# Pump-power laws of upconversion luminescence

## Problem

An Er³⁺-doped chloride crystal is modelled as a ladder of levels $0,1,\dots,n$ ($n\ge2$) with ion densities $N_i$. A continuous beam of power $P$, wavelength $\lambda$ = 1500 nm and uniform intensity over an area $S$ = 0.25 mm² drives the transition $0\to1$ with cross section $\sigma$. The premises are:

- The sample is optically thin and $N_0$ is held constant. Stimulated emission, excited-state absorption and back transfer are omitted.
- An ion in level 1 can drop to level 0 while raising another ion from level $i$ to $i+1$, for $1\le i\le n-1$. The number of these transfers per volume and time is $W_iN_1N_i$.
- Each excited level decays directly to level 0 with rate constant $A_i$ and a fixed radiative fraction, so its luminescence is proportional to $N_i$.

The following parameters are assumed, and all numerical results belong to the model.

| Parameter | Assumed value |
|---|---|
| $N_0$ | 1.0 × 10²¹ cm⁻³ |
| $\sigma$ | 5.0 × 10⁻²¹ cm² |
| $A_1$, $A_2$, $A_3$ | 100 s⁻¹, 500 s⁻¹, 1000 s⁻¹ |
| $W_1$ | 1.0 × 10⁻¹⁶ cm³ s⁻¹ |
| $W_2$ | 1.0 × 10⁻¹⁵ cm³ s⁻¹ |

**(a)** For $n=2$, find the power $P_c$ at which linear decay and transfer empty level 1 equally fast, and the steady-state populations.

**(b)** Derive the slopes $m_i=d\ln N_i/d\ln P$ and the limiting power laws. Evaluate populations and slopes at 0.05, 5 and 500 mW.

**(c)** Derive the limiting laws for general $n$.

**(d)** For $n=3$, find $m_3$ at the lowest and highest of these powers.

## Solution

### (a) Two-step steady state

The photon energy is $hc/\lambda$ = 1.32 × 10⁻¹⁹ J and the absorption coefficient is $\sigma N_0$ = 5 cm⁻¹. The excitation rate per volume is

$$G=\kappa P,\qquad \kappa=\frac{\sigma N_0}{(hc/\lambda)S},$$

with $\kappa$ = 1.51 × 10²² J⁻¹ cm⁻³. Each transfer removes two ions from level 1 and adds one to level 2:

$$\frac{dN_1}{dt}=G-A_1N_1-2W_1N_1^2,\qquad \frac{dN_2}{dt}=W_1N_1^2-A_2N_2 .$$

The two losses of level 1 are equal at $N_1=A_1/(2W_1)$ = 5.00 × 10¹⁷ cm⁻³. In the steady state this requires $G_c=A_1^2/W_1$ = 1.00 × 10²⁰ cm⁻³ s⁻¹, so

$P_c=G_c/\kappa$ = **6.62 mW**.

Setting both derivatives to zero and taking the positive root of the quadratic gives

$$N_1=\frac{A_1}{4W_1}(s-1),\qquad N_2=\frac{A_1^2}{16W_1A_2}(s-1)^2,\qquad s=\sqrt{1+\frac{8P}{P_c}} .$$

The prefactors are 2.50 × 10¹⁷ cm⁻³ and 1.25 × 10¹⁶ cm⁻³, respectively.

### (b) Slopes

Since $P\,ds/dP=(s^2-1)/(2s)$,

$$m_1=\frac12\left(1+\frac1s\right),\qquad m_2=2m_1=1+\frac1s .$$

For $P\ll P_c$, linear decay empties level 1 and $s\simeq1+4P/P_c$:

$$N_1\simeq\frac{G}{A_1}\propto P,\qquad N_2\simeq\frac{W_1G^2}{A_1^2A_2}\propto P^2 .$$

For $P\gg P_c$, transfer empties level 1 and $s\simeq\sqrt{8P/P_c}$:

$$N_1\simeq\sqrt{\frac{G}{2W_1}}\propto P^{1/2},\qquad N_2\simeq\frac{G}{2A_2}\propto P .$$

The full formulas give:

| $P$ (mW) | $s$ | $N_1$ (cm⁻³) | $N_2$ (cm⁻³) | $m_1$ | $m_2$ |
|---|---|---|---|---|---|
| 0.05 | 1.03 | 7.44 × 10¹⁵ | 1.11 × 10¹³ | 0.986 | 1.97 |
| 5 | 2.65 | 4.13 × 10¹⁷ | 3.42 × 10¹⁶ | 0.688 | 1.38 |
| 500 | 24.6 | 5.90 × 10¹⁸ | 6.96 × 10¹⁸ | 0.520 | 1.04 |

At the highest power $(N_1+N_2)/N_0$ = 1.3 %. Because $N_0$ was held constant, the fall of the slopes comes from the competition between the two losses of level 1.

### (c) General ladder

The steady-state balances are

$$G=A_1N_1+2W_1N_1^2+\sum_{i=2}^{n-1}W_iN_1N_i ,$$

$$W_{i-1}N_1N_{i-1}=(A_i+W_iN_1)N_i\qquad(2\le i\le n-1),$$

$$W_{n-1}N_1N_{n-1}=A_nN_n .$$

By the last two equations every $N_i$ increases with $N_1$. Hence $G$ increases with $N_1$, and each power has one steady state.

**Linear decay dominates** ($W_iN_1\ll A_i$ for all $1\le i\le n-1$). Then $N_i\simeq(W_{i-1}/A_i)N_1N_{i-1}$, so $N_i\propto N_1^i$. The transfer terms in the first balance are of second or higher order in $N_1$, leaving $N_1\simeq G/A_1$. Therefore

$$\boxed{N_n\simeq\left(\frac{G}{A_1}\right)^n\prod_{j=2}^{n}\frac{W_{j-1}}{A_j}\propto P^n}$$

**Transfer dominates** ($W_iN_1\gg A_i$ for all $1\le i\le n-1$). Then $W_iN_i\simeq W_{i-1}N_{i-1}$, so every step carries the same flux $J=W_1N_1^2$. The first balance becomes $G\simeq2J+(n-2)J=nJ$, and the last becomes $A_nN_n\simeq J$. Therefore

$$\boxed{N_n\simeq\frac{G}{nA_n}\propto P,\qquad N_i\simeq\frac{1}{W_i}\sqrt{\frac{W_1G}{n}}\propto P^{1/2}\quad(1\le i\le n-1)}$$

In this limit every $n$ absorbed photons put one ion into the top level.

### (d) Three steps

Let $\theta=W_2N_1/(A_2+W_2N_1)$ be the fraction of ions leaving level 2 that go upward. The balances reduce to

$$G=A_1N_1+(2+\theta)W_1N_1^2,\qquad A_3N_3=\theta W_1N_1^2 .$$

With $d\ln\theta/d\ln N_1=1-\theta$, dividing $d\ln N_3/d\ln N_1$ by $d\ln G/d\ln N_1$ gives

$$m_3=\frac{(3-\theta)\,G}{A_1N_1+(4+3\theta-\theta^2)W_1N_1^2}.$$

Solving the equation for $G$ numerically for $N_1$ yields:

| $P$ (mW) | $N_1$ (cm⁻³) | $\theta$ | $N_3$ (cm⁻³) | $m_3$ |
|---|---|---|---|---|
| 0.05 | 7.44 × 10¹⁵ | 0.0147 | 8.11 × 10¹⁰ | **2.94** |
| 500 | 4.93 × 10¹⁸ | 0.908 | 2.20 × 10¹⁸ | **1.07** |

The same three-step process thus has a slope close to 3 at 0.05 mW and close to 1 at 500 mW. The slope of the top-level luminescence counts the steps in the limit where linear decay empties the intermediate levels.

The plot below shows $m_1$ and $m_2$ of the two-step ladder and $m_3$ of the three-step ladder against the pump power, with the assumed parameters held fixed. Over a few decades of power around $P_c$ = 6.62 mW, $m_3$ falls from 3 toward 1, $m_2$ from 2 toward 1 and $m_1$ from 1 toward 1/2. At high power the two top-level curves nearly coincide, so the slope no longer tells two steps from three.

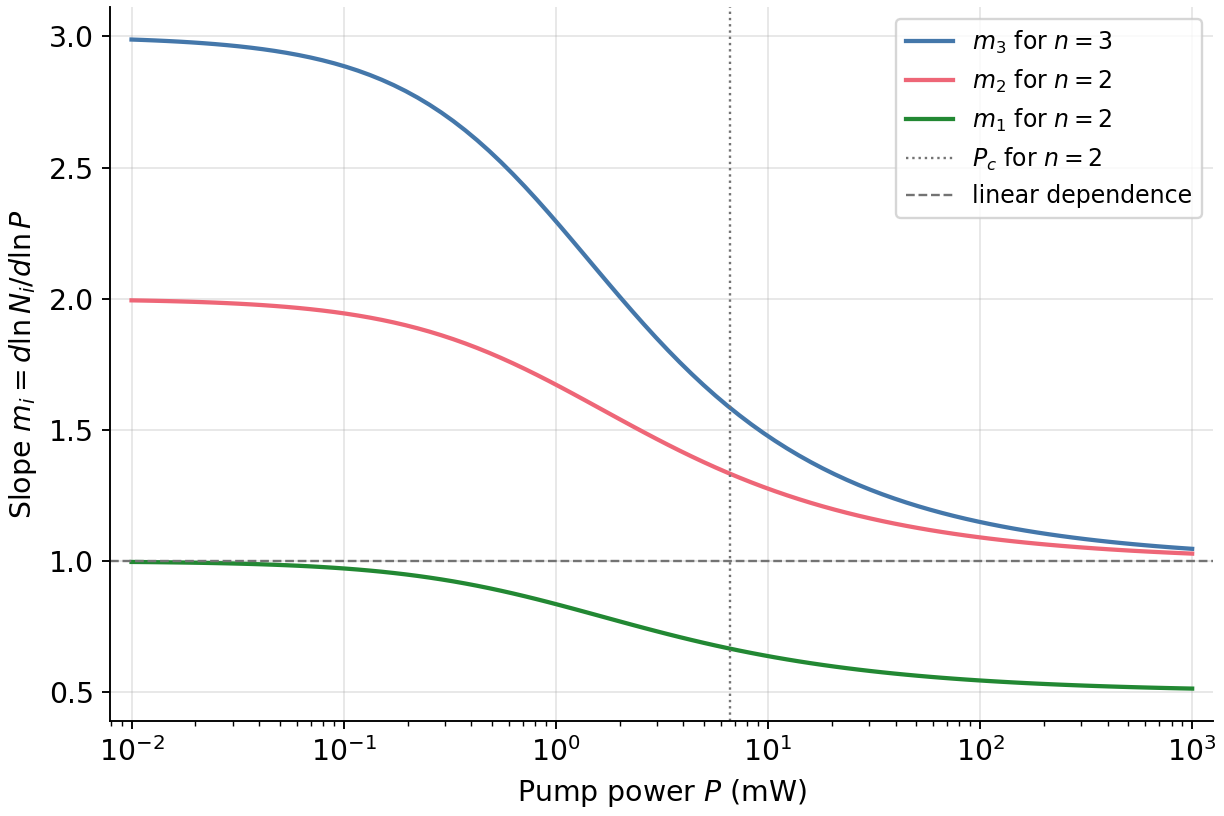

